# Electrostriction from reorienting defect dipoles: limits and scaling

## 1. Premises and conventions

- Each defect has an electric dipole $p$ along a unit vector $\mathbf n$, and an axial elastic dipole: principal value $\lambda_1$ along $\mathbf n$, $\lambda_2$ across it. Write $\Delta\lambda=\lambda_1-\lambda_2$.
- $c$ is the number of defects per formula unit. The strain is $c\langle\lambda_{ij}\rangle$. The crystal is stress-free and the defects are independent.
- $E$ is the field acting on the dipole, along axis 3. The energy is $-pEm$ with $m=n_3$. All orientations have equal energy at $E=0$.
- $x_{ij}$ is the defect strain measured from the zero-field state; elongation is positive. Field-induced strain of the host lattice is not included.

Since $\lambda_{33}=\lambda_2+\Delta\lambda\,m^2$, and $\langle m^2\rangle=1/3$ at zero field for the orientation sets used here,

$$x_{33}=c\,\Delta\lambda\left(\langle m^2\rangle-\tfrac13\right).$$

The trace of the elastic dipole does not depend on $\mathbf n$, so $x_{11}+x_{22}+x_{33}=0$. If the orientation set has a three- or fourfold axis along the field, or is isotropic, then $x_{11}=x_{22}=-x_{33}/2$.

## 2. Dimensional analysis

The variables are $c,\Delta\lambda,p,E,kT$, a hop rate $w$ and a drive frequency $\omega$. The last five form two dimensionless groups:

$$u=\frac{pE}{kT},\qquad \frac{\omega}{w}.$$

Independence of the defects makes the strain linear in $c$; superposition makes it linear in $\Delta\lambda$. In the steady state

$$x_{33}=c\,\Delta\lambda\;G(u,\omega/w).$$

The sign of $\Delta\lambda$ sets the sign of $x_{33}$. For a set symmetric under $\mathbf n\to-\mathbf n$, the static $G$ is even in $u$.

## 3. Weak field: one number $g$

Expand the Boltzmann weights, with $M_k$ the zero-field average of $m^k$. Odd moments vanish and $M_2=1/3$:

$$\langle m^2\rangle=\frac{M_2+u^2M_4/2+\dots}{1+u^2M_2/2+\dots}=\frac13+g\,u^2+\dots,\qquad g=\tfrac12\left(M_4-\tfrac19\right).$$

Hence

$$\boxed{x_{33}=c\,(\lambda_1-\lambda_2)\,g\left(\frac{pE}{kT}\right)^2}$$

**Bounds.** $g$ is half the variance of $m^2$, so $g\ge0$. Because $m^4\le m^2$, $M_4\le1/3$ and $g\le1/9$.

| Orientations | $M_4$ | $g$ |
|---|---|---|
| six cube axes, $E\parallel[001]$ | 1/3 | 1/9 |
| eight cube diagonals, $E\parallel[111]$ | 7/27 | 2/27 |
| free rotation | 1/5 | 2/45 |
| eight cube diagonals, $E\parallel[001]$ | 1/9 | 0 |

The six-axis set reaches the upper bound, the last row the lower one.

For cube diagonals and a field along the unit vector $\mathbf e$,

$$g(\mathbf e)=\tfrac29\left(e_1^2e_2^2+e_2^2e_3^2+e_3^2e_1^2\right).$$

## 4. All fields

**Six cube axes.** Weights are $e^{u}$, $e^{-u}$ and four times 1:

$$G_6=\frac{\cosh u}{\cosh u+2}-\frac13=\frac23\,\frac{\cosh u-1}{\cosh u+2}.$$

**Eight cube diagonals, $E\parallel[111]$.** Write $\mathbf n=(s_1,s_2,s_3)/\sqrt3$ with $s_k=\pm1$. Then $m=(s_1+s_2+s_3)/3$, and the energy is a sum over the $s_k$. They are independent, each with mean $\tanh(u/3)$. From $m^2=\frac13+\frac29(s_1s_2+s_2s_3+s_3s_1)$,

$$G_8=\tfrac23\tanh^2(u/3).$$

**Free rotation.** Integrating over $m$ from $-1$ to 1 with weight $e^{um}$,

$$G_{\rm f}=\frac23-\frac2u\left(\coth u-\frac1u\right).$$

Both limits with their leading corrections:

| Set | $u\ll1$ | $u\gg1$ |
|---|---|---|
| six axes | $\frac{u^2}{9}\left(1-\frac{u^2}{12}\right)$ | $\frac23-4e^{-u}$ |
| eight diagonals, $[111]$ | $\frac{2u^2}{27}\left(1-\frac{2u^2}{27}\right)$ | $\frac23-\frac83e^{-2u/3}$ |
| free rotation | $\frac{2u^2}{45}\left(1-\frac{2u^2}{21}\right)$ | $\frac23-\frac2u+\frac{2}{u^2}$ |

All three saturate at $x_{33}=\frac23c\,\Delta\lambda$. The discrete sets approach it exponentially, the free rotor algebraically.

**Crossover.** Equate the quadratic law with the plateau:

$$u_\times=\sqrt{\frac{2}{3g}}=\sqrt6,\quad 3,\quad \sqrt{15}$$

in the order of the table. So the bend lies at $pE$ equal to a few $kT$. At $u_\times$ the strain is 0.617 , 0.580 and 0.425 of its plateau, respectively.

The plot below shows the static $G$ against $u$ for the three sets, with the quadratic law and the plateau of the eight diagonals joined at $u_\times=3$. All three curves start as parallel lines of slope 2, set apart by $g$, and bend towards the same plateau. The free rotor approaches it most slowly.

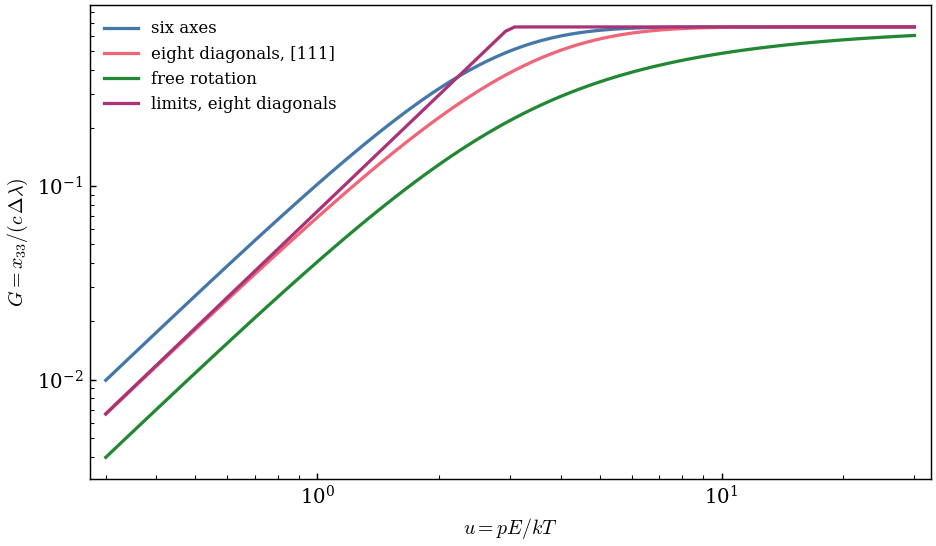

## 5. Strain against polarisation

Let $\Omega$ be the volume per formula unit. The defect polarisation is $P=(cp/\Omega)\langle m\rangle$, and $\langle m\rangle=u/3$ at weak field. Writing $x_{33}=ME^2=QP^2$,

$$M=\frac{c\,\Delta\lambda\,g\,p^2}{(kT)^2},\qquad Q=\frac{9g\,\Delta\lambda\,\Omega^2}{c\,p^2}.$$

Doubling $c$ doubles $M$ and halves $Q$. Doubling $T$ divides $M$ by 4 and leaves $Q$ unchanged, if $p$, $\Delta\lambda$ and $\Omega$ are fixed.

For the eight diagonals with $E\parallel[111]$, $\langle m\rangle=\tanh(u/3)$. Then $x_{33}=\frac23c\,\Delta\lambda\langle m\rangle^2$, and $Q$ keeps its weak-field value into saturation.

## 6. Hopping: time and frequency

Take the eight diagonals with $E\parallel[111]$. A defect hops from one cube corner to each of three neighbouring corners at zero-field rate $w$. Each hop flips one $s_k$. Assume a barrier midway between the sites: with $h=u/3$, the flip rates are $we^{-h}$ out of $s_k=+1$ and $we^{h}$ out of $s_k=-1$. The mean $s=\langle s_k\rangle$ obeys

$$\dot s=2w\left(\sinh h-s\cosh h\right).$$

The flips are independent, so a start from zero-field equilibrium gives $x_{33}=\frac23c\,\Delta\lambda\,s^2$ at all later times.

**Field switched on at $t=0$:**

$$s=\tanh h\left(1-e^{-2wt\cosh h}\right).$$

- Early: $x_{33}\simeq\frac23c\,\Delta\lambda\,(2wt\sinh h)^2$, quadratic in time.
- Late: the static value of section 4.
- Crossover: $t\simeq1/(2w\cosh h)$, which is $1/(2w)$ at weak field.

**Field removed:** $s$ decays at rate $2w$, so the strain decays at $4w$.

**Weak alternating field**, $u=u_0\cos\omega t$ with $u_0\ll1$. Put $\tau=1/(2w)$ and $\tan\delta=\omega\tau$. After the transient,

$$s=\frac{u_0}{3}\,\frac{\cos(\omega t-\delta)}{\sqrt{1+\omega^2\tau^2}},\qquad x_{33}=\frac{c\,\Delta\lambda\,u_0^2}{27}\,\frac{1+\cos(2\omega t-2\delta)}{1+\omega^2\tau^2}.$$

The mean strain and the second harmonic have equal amplitude and fall together:

- $\omega\ll2w$: factor $1-\omega^2/(4w^2)$;
- $\omega\gg2w$: factor $(4w^2/\omega^2)(1-4w^2/\omega^2)$;
- half value at $\omega=2w$, i.e. at frequency $f_c=w/\pi$.

## 7. Temperature

**Static field.** The equilibrium strain varies as $T^{-2}$ far above $T_\times=pE/(3k)$ and tends to the plateau far below it.

**Alternating field.** Let $w=\nu e^{-E_a/kT}$. Cooling raises the factor $T^{-2}$ but slows the hops. Setting the temperature derivative of $T^{-2}/(1+\omega^2\tau^2)$ to zero gives

$$\frac{\omega^2\tau^2}{1+\omega^2\tau^2}=\frac{kT}{E_a}\quad\Rightarrow\quad \omega\tau=\sqrt{\frac{kT}{E_a-kT}}.$$

For $kT<E_a$ the left side of the first equation falls with $T$ and the right side rises. There is one crossing in this range, and it is a maximum of the strain.

## 8. Numbers: a model of yttria-stabilised zirconia

**Geometry.** Model the oxide as a cubic fluorite lattice. Each defect is an oxygen vacancy bound to a fixed yttrium ion and confined to its eight nearest anion sites. These are the corners of a cube centred on the yttrium, so the eight-diagonal results apply. Measure $p$ from the yttrium site. A field along $[001]$ then gives no defect strain at any strength: $m^2=1/3$ in every orientation, and the shear averages vanish. Use $E\parallel[111]$.

**Assumed parameters:** $c=$ 0.01; $\Delta\lambda=$ 0.3; $p/e=$ 0.4 nm; $\nu=$ 10¹³ s⁻¹; $E_a=$ 1 eV. All numbers below belong to this model.

**Conditions:** field amplitude 10⁷ V/m; for the alternating case, a frequency of 1000 Hz.

| $T$ (K) | $u$ | static $x_{33}$ | $E_\times=3kT/p$ (V/m) | $f_c$ (Hz) | mean $x_{33}$, alternating |
|---|---|---|---|---|---|
| 300 | 0.155 | 5.31 × 10⁻⁶ | 1.94 × 10⁸ | 5.05 × 10⁻⁵ | 6.79 × 10⁻²¹ |
| 600 | 0.0774 | 1.33 × 10⁻⁶ | 3.88 × 10⁸ | 1.27 × 10⁴ | 6.61 × 10⁻⁷ |
| 900 | 0.0516 | 5.91 × 10⁻⁷ | 5.82 × 10⁸ | 8.00 × 10⁶ | 2.96 × 10⁻⁷ |

Reading the table:

- **Field.** Every row has $u<1$ and lies in the quadratic regime. At 300 K the leading correction $2u^2/27$ is 0.00177. The plateau strain is 0.00200.
- **Coefficient.** At 600 K, $M=$ 1.33 × 10⁻²⁰ m²/V².
- **Frequency.** At 300 K the drive lies above $f_c$ and the response is frozen. At the two higher temperatures it lies below $f_c$.
- **Best temperature.** The condition of section 7 puts the largest alternating strain at 569 K.
- **Saturation by cooling.** At this field $T_\times$ is 15.5 K. There the weak-field time $\tau$, in seconds, has a decimal logarithm of 312. The factor $\cosh(u/3)$ at $T_\times$ is 1.54, so the field does not remove this delay. In this model cooling freezes the dipoles before it saturates them.

## 9. Summary of scaling

| Regime | $x_{33}$ for the eight diagonals, $E\parallel[111]$ |
|---|---|
| static, $pE\ll3kT$ | $\frac{2}{27}c\,\Delta\lambda\,(pE/kT)^2$ |
| static, $pE\gg3kT$ | $\frac23c\,\Delta\lambda$ |
| alternating mean, $u_0\ll1$, $\omega\ll2w$ | $\frac1{27}c\,\Delta\lambda\,u_0^2$ |
| alternating mean, $u_0\ll1$, $\omega\gg2w$ | $\frac4{27}c\,\Delta\lambda\,u_0^2\,w^2/\omega^2$ |